# Stationarity under dilation in the virial and Hellmann–Feynman theorems for SCF atoms

## Statement

In a radial self-consistent-field (SCF) method the energy of an atom with nuclear charge $Z$ is

$$E=T+V,\qquad V=-ZA+U,\qquad A=\sum_a w_a\langle 1/r\rangle_a .\tag{1}$$

Here $T$ is the kinetic energy, $w_a$ the occupation of subshell $a$, and $U$ the electron–electron energy of the Hartree, Hartree–Fock or Xα method. Hartree atomic units are used, with lengths in bohr and energies in $E_\mathrm{h}$ = 27.211 eV. A *dilation* by a factor $s>0$ replaces every radial function $P_a$ by

$$P_a^{(s)}(r)=s^{1/2}P_a(sr),\tag{2}$$

so that $s>1$ contracts the atom. The assumption examined is the following.

**Assumption (S).** The energy (1) is stationary at $s=1$ under the dilation (2).

The results below hold under premises 1–4 of the next section.

**With (S).** The virial theorem and the Hellmann–Feynman theorem read

$$V=-2T,\qquad E=-T,\qquad \frac{dE}{dZ}=-A .\tag{3}$$

Converged Hartree, Hartree–Fock and variational Xα solutions satisfy (S), each for its own energy expression.

**Without (S).** Define the *virial defect* $\delta$ and the rate $g$ at which the common inverse length $\kappa$ of the orbitals changes with nuclear charge:

$$\delta=-\frac{V}{T}-2,\qquad g=\frac{d\ln\kappa}{dZ}.\tag{4}$$

Then (3) is replaced by

$$V=-(2+\delta)T,\qquad E=-(1+\delta)T,\qquad \frac{dE}{dZ}=-A-T\delta\,g .\tag{5}$$

If $V<0$, one dilation restores (S). Its factor and the energy that it gains are

$$s_*=1+\frac{\delta}{2},\qquad \Delta E=E-E_*=\frac{T\delta^2}{4},\tag{6}$$

where a star marks a quantity of the dilated orbitals. With $x=-\delta/(2+\delta)$, the original and the starred values are related by

$$A=A_*(1+x),\qquad T=T_*(1+x)^2,\qquad E=E_*(1-x^2).\tag{7}$$

The errors of $A$ and $T$ are thus of first order in $\delta$, and the error of $E$ is of second order.

The errors of $T$ and $A$ cross zero with finite slope and change sign at $\delta=0$, while the error of $E$ only touches zero and stays small over a wide range of the defect. The curves are the relative errors given by (7), which depend on $\delta$ alone and so hold for any atom. The line at $\delta$ = −0.625 marks H⁻ with both electrons in the $1s$ orbital of the hydrogen atom.

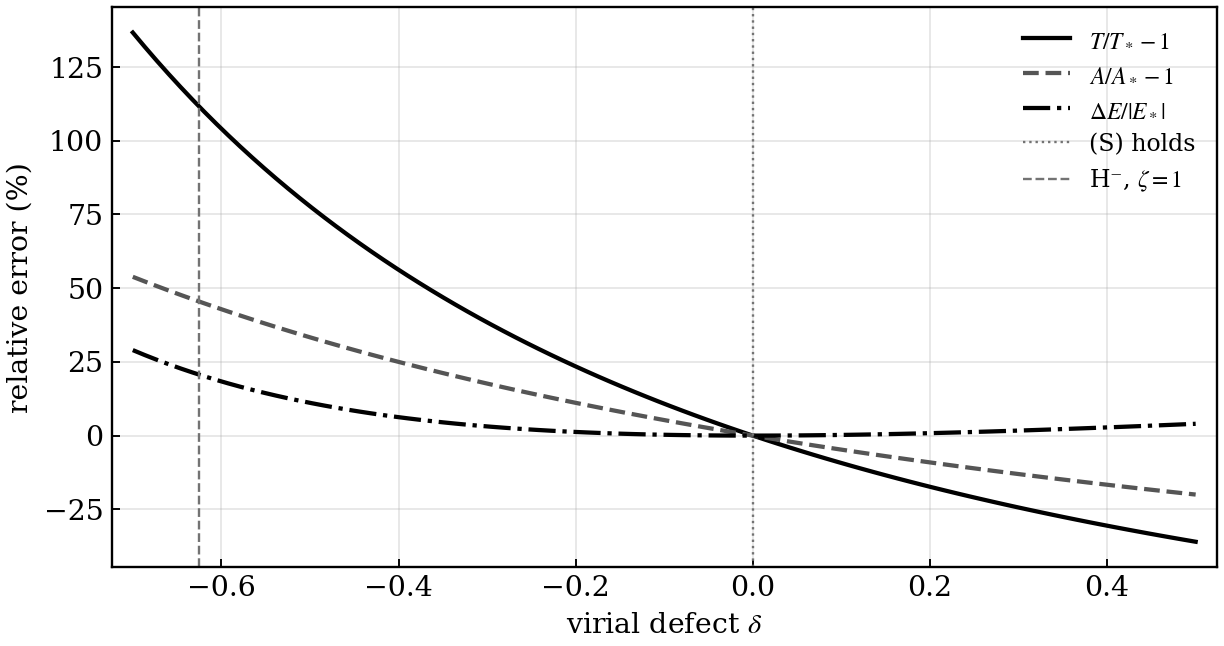

**Size in H⁻.** Let both electrons occupy one $1s$ orbital with exponent $\zeta$. Assumption (S) holds at $\zeta$ = 0.6875. With the exponent $\zeta=1$ of the hydrogen atom the defect is $\delta$ = −0.625, the energy lies 2.66 eV (20.7 %) above its optimum, and $A$ is too large by 45.5 %.

## Premises

**1. Hamiltonian.** The electrons are nonrelativistic and move about a point nucleus of infinite mass, with no external field. Each orbital is $P_a(r)/r$ times a spherical harmonic of angular momentum $l_a$ and a spin function. The real functions $P_a$ are defined on $0\le r<\infty$, vanish at the origin, and decay fast enough for all integrals below to converge. Then

$$T=\sum_a w_a\int_0^\infty\left[\tfrac12P_a'^{\,2}+\frac{l_a(l_a+1)}{2r^2}P_a^2\right]dr,\qquad \langle 1/r\rangle_a=\int_0^\infty\frac{P_a^2}{r}\,dr .$$

**2. Constraints.** The occupations are fixed. The $P_a$ are normalised and, where the method requires it, orthogonal for equal $l_a$. These constraints do not contain $Z$.

**3. Interaction.** In the Hartree and Hartree–Fock methods $U$ is a linear combination, with fixed coefficients, of Slater integrals

$$R^k(ab,cd)=\int_0^\infty\!\!\int_0^\infty P_a(r)P_c(r)\,\frac{r_<^k}{r_>^{k+1}}\,P_b(r')P_d(r')\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. In the spin-unpolarised Xα method, with a constant $\alpha$ and the density $\rho=\sum_a w_aP_a^2/(4\pi r^2)$, it is

$$U_{X\alpha}=\frac12\iint\frac{\rho(r)\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'-\frac98\,\alpha\left(\frac3\pi\right)^{1/3}\int\rho^{4/3}\,d^3r .\tag{8}$$

A variational Xα solution is one that makes (1) stationary with this $U$.

**4. Dependence on the charge.** The orbitals have the form $P_a(r)=\kappa^{1/2}\phi_a(\kappa r;c)$, with a common scale $\kappa$ and shape parameters $c_j$, and they obey the constraints for all values of these parameters. The charge $Z$ is treated as continuous at a fixed number of electrons. It enters the orbitals through differentiable functions $\kappa(Z)$ and $c_j(Z)$. Each $c_j$ is either independent of $Z$ or chosen so that $\partial E/\partial c_j=0$. This premise is needed for the statements about $dE/dZ$.

## Proof

### The energy along a dilation

Substitute $u=sr$ in each integral. The product $P_a^{(s)}P_b^{(s)}\,dr$ becomes $P_a(u)P_b(u)\,du$, so norms and overlaps are unchanged and the dilated orbitals obey the constraints.

In the kinetic energy the squared derivative and the factor $1/r^2$ each supply $s^2$. In $A$ the factor $1/r$ supplies $s$. The kernel of a Slater integral is homogeneous of degree $-1$ and also supplies $s$, as does the kernel of the first term of (8). The density becomes $s^3\rho(sr)$, so the integral of $\rho^{4/3}$ acquires the factor $s^4s^{-3}=s$. Every part of $V$ therefore scales alike, and

$$E(s)=s^2T+sV ,\tag{9}$$

with $T$ and $V$ taken at $s=1$. Equation (9) holds for any admissible orbitals, since (S) has not been used.

### Where (S) enters the virial theorem

Differentiating (9) and using the definition (4) gives

$$\left.\frac{dE}{ds}\right|_{s=1}=2T+V=-T\delta .\tag{10}$$

Because $T>0$, assumption (S) is equivalent to $\delta=0$. It gives $V=-2T$ and hence $E=T+V=-T$. Without (S), the first two relations of (5) follow from (4) and (1), and (10) identifies $-T\delta$ as the slope of the energy along the dilation.

The SCF equations state that the first variation of $E$ vanishes for every change of the orbitals that respects the constraints. The dilation produces such a change, in the direction $\tfrac12P_a+rP_a'$, so a converged solution satisfies (S). The same argument applies to the optimum of a restricted trial family that contains the dilations of its members. It does not apply when the scale is prescribed, or when the orbitals are optimised for one energy expression and inserted into another.

### Where (S) enters the Hellmann–Feynman theorem

Under premise 4 the energy depends on $Z$ explicitly, through the term $-ZA$, and implicitly, through the orbitals. The chain rule gives

$$\frac{dE}{dZ}=-A+\kappa\frac{\partial E}{\partial\kappa}\,\frac{d\ln\kappa}{dZ}+\sum_j\frac{\partial E}{\partial c_j}\,\frac{dc_j}{dZ}.$$

In each term of the sum one of the two factors vanishes by premise 4. Multiplying $\kappa$ by $s$ is the dilation (2), so $\kappa\,\partial E/\partial\kappa$ is the slope (10), namely $-T\delta$. This proves the third relation of (5), and (S) reduces it to $dE/dZ=-A$.

The correction $-T\delta\,g$ also vanishes when $g=0$. Orbitals with a scale that is held fixed as $Z$ changes thus obey $dE/dZ=-A$ whatever their defect, and agreement of the two sides does not imply (S).

The two theorems together give the electron–electron energy from the function $E(Z)$. From (5), $V=2E+T\delta$ and $A=-dE/dZ-T\delta\,g$. Inserting these into $U=V+ZA$ yields

$$U=2E-Z\frac{dE}{dZ}+T\delta\,(1-Zg).\tag{11}$$

The last term is the correction for dropping (S). It vanishes for any defect if $\kappa$ is proportional to $Z$.

### Restoring (S)

Insert $V=-(2+\delta)T$ into (9) and complete the square:

$$E(s)=T\left(s-1-\frac\delta2\right)^2-T\left(1+\frac\delta2\right)^2 .$$

The minimum lies at $s_*=1+\delta/2=-V/(2T)$, which is positive when $V<0$. Its value is $E_*=-Ts_*^2=-V^2/(4T)$. At $s=1$ the first term equals $T\delta^2/4$, which proves (6) with no remainder. Orbitals with $\delta<0$ are too compact and expand on rescaling, while those with $\delta>0$ contract.

The dilated orbitals have $T_*=s_*^2T$, $V_*=s_*V=-2T_*$ and $A_*=s_*A$. Since $1/s_*=1+x$, the first two relations of (7) follow, and

$$E=T_*(1+x)^2-2T_*(1+x)=-T_*(1-x^2)=E_*(1-x^2)$$

gives the third. The relative energy error $\Delta E/|E_*|=x^2$ is the square of the relative error of $A$.

To lowest order in the defect the relative errors are

$$\frac{A-A_*}{A_*}\simeq-\frac\delta2,\qquad \frac{T-T_*}{T_*}\simeq-\delta,\qquad \frac{\Delta E}{|E_*|}\simeq\frac{\delta^2}{4}.\tag{12}$$

The first of these leading terms is $s_*$ times the full value $x$, and the last is $s_*^2$ times the full value $x^2$.

### Orbitals taken from another energy expression

Suppose the orbitals satisfy (S) for an interaction energy $\tilde U$ and are inserted into (1) with a different interaction energy $U$, both of the kind allowed by premise 3. Then $2T-ZA+\tilde U=0$, so that $2T+V=U-\tilde U$. Equations (10) and (6) give

$$\delta=\frac{\tilde U-U}{T},\qquad \Delta E=\frac{(\tilde U-U)^2}{4T}.\tag{13}$$

## H⁻ with a single exponent

### Energy and defect

The model is the singlet configuration $1s^2$ with the normalised radial function

$$P(r)=2\zeta^{3/2}\,r\,e^{-\zeta r}.$$

A dilation changes $\zeta$ into $s\zeta$, so $\kappa=\zeta$ and there are no shape parameters. The charge $Z$ is kept general until derivatives have been taken; H⁻ has $Z=1$.

Each electron has kinetic energy $\zeta^2/2$ and $\langle1/r\rangle=\zeta$. The electrostatic potential energy of one electron in the field of the other is

$$Y(r)=\frac1r\int_0^rP^2\,dr'+\int_r^\infty\frac{P^2}{r'}\,dr'=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

For this configuration the Hartree and Hartree–Fock interaction energies are the same single integral,

$$U=\int_0^\infty P^2\,Y\,dr=\zeta-\frac\zeta8-\frac\zeta4=\frac58\,\zeta .$$

With the abbreviation $\zeta_0=Z-\tfrac5{16}$, the terms of (1) are

$$T=\zeta^2,\qquad A=2\zeta,\qquad V=-2\zeta_0\zeta,\qquad E=(\zeta-\zeta_0)^2-\zeta_0^2 .\tag{14}$$

For $Z>5/16$ the potential energy is negative, and (4), (6) and (7) become

$$\delta=\frac{2(\zeta_0-\zeta)}{\zeta},\qquad s_*=\frac{\zeta_0}{\zeta},\qquad \Delta E=(\zeta-\zeta_0)^2,\qquad x=\frac{\zeta}{\zeta_0}-1 .\tag{15}$$

Assumption (S) holds at $\zeta=\zeta_0$. There $E_*=-\zeta_0^2=-T_*$ and $dE_*/dZ=-2\zeta_0=-A_*$, in agreement with (3). One rescaling leads from any starting exponent to $\zeta_0$.

### Five rules for the exponent

- **(a) Optimised:** $\zeta=\zeta_0$.
- **(b) Unscreened:** $\zeta=Z$.
- **(c) Screened:** $\zeta=Z-\sigma$, with an assumed screening constant $\sigma$ = 0.3.
- **(d) Xα:** $\zeta$ minimises the Xα energy, with an assumed $\alpha$ = 0.7, and is then used in (14).
- **(e) Frozen:** $\zeta=1$ for every $Z$.

For rule (d) the density is $\rho=(2\zeta^3/\pi)e^{-2\zeta r}$. The first term of (8) is twice the integral $U$ above, and $\int\rho^{4/3}d^3r=\tfrac{27}{32}(2/\pi)^{1/3}\zeta$. Hence

$$U_{X\alpha}=\left(\frac54-b\right)\zeta,\qquad b=\frac98\cdot\frac{27}{32}\,\alpha\left(\frac{6}{\pi^2}\right)^{1/3},$$

and $b$ = 0.5629. The minimum of $\zeta^2-2Z\zeta+U_{X\alpha}$ lies at $\zeta=Z-\tfrac58+\tfrac b2$. Equation (13) then gives $\delta=(\tfrac58-b)/\zeta$, which agrees with (15).

At $Z=1$ rules (b) and (e) give the same orbital; they differ in $g$. All values below belong to the single-exponent model, and those for (c) and (d) rest on the assumed parameters.

### Size of the energy correction

| Rule | $\zeta$ | $\delta$ | $s_*$ | $E$ ($E_\mathrm{h}$) | $\Delta E$ (eV) |
|---|---|---|---|---|---|
| (a) | 0.6875 | 0 | 1 | -0.47266 | 0 |
| (b), (e) | 1.0000 | -0.6250 | 0.6875 | -0.37500 | 2.66 |
| (c) | 0.7000 | -0.0357 | 0.9821 | -0.47250 | 0.00425 |
| (d) | 0.6564 | 0.0946 | 1.0473 | -0.47169 | 0.0263 |

Rules (b), (c) and (e) give orbitals that are too compact, and rule (d) gives one that is too diffuse. The lowest-order energy estimate in (12) is 0.965 times the full value for rule (c) and 0.473 times the full value for rule (b).

Under premise 1, a ground-state hydrogen atom and an electron at rest far from it have the energy $-\tfrac12E_\mathrm{h}$. With $\zeta=1$ the model ion lies 3.40 eV above this threshold. Rescaling removes 78.1 % of that excess and leaves 0.744 eV. Since $E\ge E_*$ by (14), no single exponent brings the model below the threshold.

### Size of the first-order errors

The radial Hartree–Fock equation for $1s^2$ is $\hat fP=\varepsilon P$, with

$$\hat f=-\frac12\frac{d^2}{dr^2}-\frac Zr+Y(r).$$

For the trial function, define the orbital energy $\varepsilon$ as the expectation value of $\hat f$:

$$\varepsilon=\frac{\zeta^2}{2}-Z\zeta+\frac58\zeta=\frac\zeta2\left(\zeta-2Z+\frac54\right).$$

Expanding about $\zeta_0$ gives

$$\varepsilon-\varepsilon_*=\frac5{16}(\zeta-\zeta_0)+\frac12(\zeta-\zeta_0)^2 ,\tag{16}$$

so $\varepsilon$, like $A$ and $T$, has an error of first order. For H⁻ the values are:

| Rule | $A/A_*-1$ (%) | $T/T_*-1$ (%) | $\Delta E/\lvert E_*\rvert$ (%) | $\varepsilon$ ($E_\mathrm{h}$) |
|---|---|---|---|---|
| (a) | 0 | 0 | 0 | -0.0215 |
| (b), (e) | 45.5 | 112 | 20.7 | 0.1250 |
| (c) | 1.82 | 3.67 | 0.0331 | -0.0175 |
| (d) | −4.52 | −8.83 | 0.204 | -0.0307 |

In H⁻ the orbital energy is negative at the optimum and changes sign at $\zeta=2Z-\tfrac54$ = 0.75, where the defect is $\delta$ = −0.167 and the total energy is 0.826 % above its optimum.

Conversely, let the energy be required to lie within 1 meV of its optimum. By (15) this allows $|\zeta-\zeta_0|$ up to 0.00606, which is an error of 0.882 % in $A$. Over that interval the estimate $-T$ of the energy differs from $E_*$ by up to 228 meV, and by (16) the orbital energy shifts by up to 52.0 meV.

### Size of the Hellmann–Feynman correction

With $g=\zeta^{-1}d\zeta/dZ$, equations (5) and (15) give

$$\frac{dE}{dZ}=-2\zeta+2(\zeta-\zeta_0)\frac{d\zeta}{dZ}.\tag{17}$$

Rules (a) to (d) have $d\zeta/dZ=1$, and rule (e) has $d\zeta/dZ=0$. At $Z=1$, in atomic units:

| Rule | $-A$ | $-T\delta\,g$ | $dE/dZ$ |
|---|---|---|---|
| (a) | -1.3750 | 0 | -1.3750 |
| (b) | -2.0000 | 0.6250 | -1.3750 |
| (c) | -1.4000 | 0.0250 | -1.3750 |
| (d) | -1.3129 | -0.0621 | -1.3750 |
| (e) | -2.0000 | 0 | -2.0000 |

For $d\zeta/dZ=1$, equation (17) reduces to $dE/dZ=-2\zeta_0$. Under rules (b) to (d) the derivative therefore has its optimised value, and the whole discrepancy between $dE/dZ$ and $-A$ is the error of $A$. Under rule (e) the two sides agree, but both are 45.5 % larger in magnitude than the optimised value.

The same orbital also gives different results in (11) under the two rules. Under rule (b), $Zg=1$, and $2E-Z\,dE/dZ$ equals $U$ = 0.625 $E_\mathrm{h}$. Under rule (e) that combination is 1.25 $E_\mathrm{h}$, and the correction $T\delta$ = −0.625 $E_\mathrm{h}$ is needed to recover $U$.

For any rule $\zeta=Z-\sigma$ with a constant $\sigma<1$, equation (15) gives

$$\Delta E=\left(\sigma-\frac5{16}\right)^2,\qquad x=\frac{5/16-\sigma}{Z-5/16}.$$

The energy gain is independent of $Z$, while $|x|$ falls with increasing $Z$ unless it is zero. Among the two-electron ions, H⁻ thus has the largest relative error under such a rule. For rule (b), $x$ is 45.5 % in H⁻ and 11.6 % in Li⁺.

### A zero defect does not imply self-consistency

Applying $\hat f$ to the single-exponent function gives

$$\frac{\hat fP}{P}=-\frac{\zeta^2}{2}+\frac{\zeta-Z}{r}+Y(r),$$

where $Y$ tends to $\zeta$ at the origin and to zero at infinity. For $\zeta\ne Z$ this ratio diverges at the origin, and for $\zeta=Z$ it varies with $r$ through $Y$. It is constant for no exponent, so the function with $\zeta=\zeta_0$ obeys all three relations (3) without solving the SCF equation. The condition $\delta=0$ is necessary for self-consistency and is not sufficient.

Let $E_\mathrm{inf}$ be the greatest lower bound of (1) over all admissible orbitals. The dilated orbitals are admissible, so $E_*\ge E_\mathrm{inf}$, and (6) gives

$$E-E_\mathrm{inf}\ge\frac{T\delta^2}{4}.$$

For H⁻ with $\zeta=1$, the virial defect therefore places the energy at least 2.66 eV above the lowest Hartree–Fock energy of the configuration $1s^2$.